## Appendix: Wall friction and the inertial retraction speed of a molten film

**Frictionless balance.** A uniform liquid film of thickness $h$, density $\rho$ and surface tension $\gamma$ rests on a solid. A straight section of hole edge starts from rest at $t=0$ and has moved a distance $x(t)$ into the film, with speed $v=dx/dt$. All forces and masses are per unit length of edge. The contact angle $\theta$ is measured through the liquid and obeys Young's law during the motion.

Moving the edge by $dx$ removes the liquid surface and the liquid–solid interface and exposes bare solid. The driving force is therefore

$$F=\gamma+\gamma_{SL}-\gamma_{SV}=\gamma(1-\cos\theta).$$

The swept liquid collects in a rim of mass $\rho h x$ that moves at speed $v$, while the film ahead stays at rest. Without wall friction,

$$\frac{d}{dt}(\rho h x v)=F .$$

With $x(0)=0$ this gives $x=Vt$, where

$$V=\sqrt{\frac{\gamma(1-\cos\theta)}{\rho h}} .$$

**Where the assumption enters.** The right-hand side contains no viscous drag from the solid on the moving rim. To restore it, let the rim move as a block above a thin shear layer of constant effective thickness $\delta$, whose own momentum is neglected. With viscosity $\eta$ the wall stress is $\eta v/\delta$. It acts over the rim width $w$, so that

$$\frac{d}{dt}(\rho h x v)=F-\frac{\eta}{\delta}\,w(x)\,v .$$

The rim cross-section is taken as a circular segment of area $hx$ that meets the solid at angle $\theta$ on both sides. For a circle of radius $R$ the segment has area $R^2(\theta-\sin\theta\cos\theta)$ and width $2R\sin\theta$, hence

$$w(x)=2\sin\theta\,\sqrt{\frac{hx}{\theta-\sin\theta\cos\theta}} .$$

**First correction.** Since $w\propto\sqrt{x}$ and $v\,dt=dx$, the momentum equation integrates once:

$$\rho h x v=Ft-\frac{2}{3}\,\frac{\eta}{\delta}\,w(x)\,x .$$

Let $t_m$ be the melt time, and set $s=t/t_m$ and $y=x/(Vt_m)$. Then

$$y\,\frac{dy}{ds}=s-\frac{2}{3}D\,y^{3/2},\qquad D=\frac{\eta V\,w(Vt_m)}{\delta F}.$$

The number $D$ is the ratio of drag to driving force that the frictionless motion would have reached at $t_m$. To first order in $D$, the drag term may be evaluated with $y=s$. Integration gives $y^2=s^2-\tfrac{8}{15}D\,s^{5/2}$, and expansion of the root gives

$$x=Vt\left(1-\frac{4}{15}D\sqrt{\frac{t}{t_m}}\right),\qquad v=V\left(1-\frac{2}{5}D\sqrt{\frac{t}{t_m}}\right).$$

**Bounds beyond first order.** The drag term is positive, so $y\,dy/ds<s$ and $y<s$. Inserting this upper bound into the drag term gives a lower bound on $y$. Inserting that lower bound in turn gives a new upper bound. At $t=t_m$, for $D<15/8$,

$$1-\frac{8}{15}D\;<\;y^2\;<\;1-\frac{4}{3}D\int_0^1 s^{3/2}\left(1-\frac{8}{15}D\sqrt{s}\right)^{3/4}ds .$$

**Size for a silicon film on silicon dioxide.** The film is 50 nm thick and stays liquid for 100 ns. The liquid is a model with assumed constant properties: $\gamma=$ 0.8 N/m, $\rho=$ 2500 kg/m³, $\eta=$ 0.0007 Pa s and $\theta=$ 90°. The frictionless speed is $V=$ 80 m/s, and the edge would move 8 µm during the melt. The rim would then be 1.01 µm wide.

The scale of $\delta$ follows from momentum diffusion. A point of the wall lies under this rim for a time $w/V$. If liquid moving at $V$ is suddenly brought into contact with a wall at rest, the stress after a time $t'$ is $\eta V/\sqrt{\pi\eta t'/\rho}$. Equating its mean over the passage to $\eta V/\delta$ gives

$$\delta=\frac{1}{2}\sqrt{\frac{\pi\eta w}{\rho V}},$$

which is 52.7 nm here. The table uses three assumed values of $\delta$; the first lies within a tenth of this estimate.

| $\delta$ (nm) | $D$ | First-order reduction of distance (%) | First-order distance (µm) | Bounds on distance (µm) |
|---|---|---|---|---|
| 50 | 1.41 | 37.7 | 4.99 | 3.97 to 6.42 |
| 100 | 0.706 | 18.8 | 6.49 | 6.32 to 6.77 |
| 200 | 0.353 | 9.42 | 7.25 | 7.21 to 7.31 |

For $\delta=$ 50 nm, the first correction shortens the opening distance by 38 %. The bounds place the full reduction in this friction model between 20 % and 50 %. The frictionless distance $Vt_m$ is thus an upper estimate, and wall friction must be included when the opening distance is needed to better than the lower of these two percentages.

The bounds beyond first order are plotted here against the melt time, together with the first-order and frictionless distances, for $\delta=$ 50 nm and the film thickness and liquid properties given above. As the melt time grows, both bounds fall further below the frictionless line and also move apart, with the first-order distance between them.

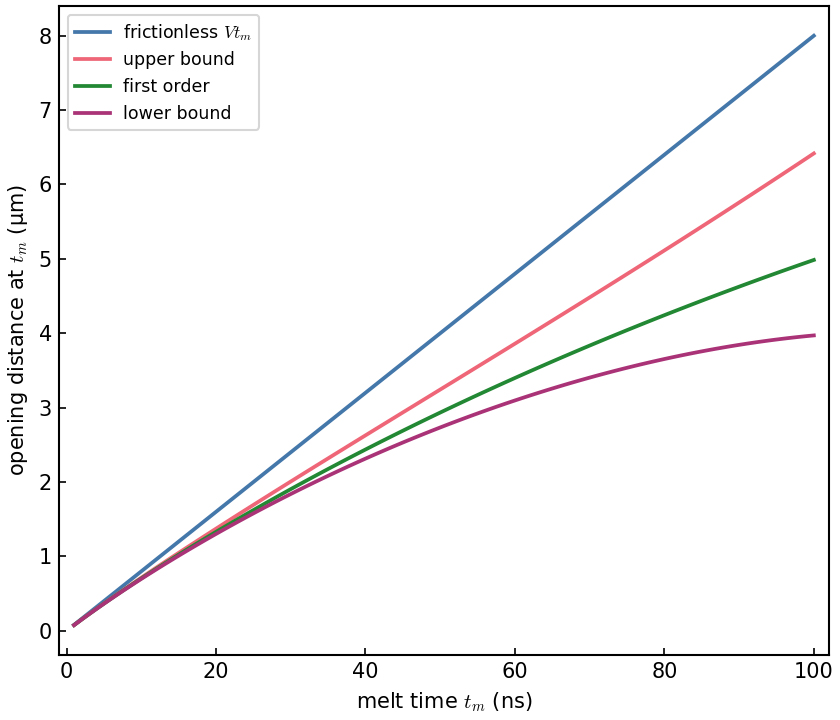

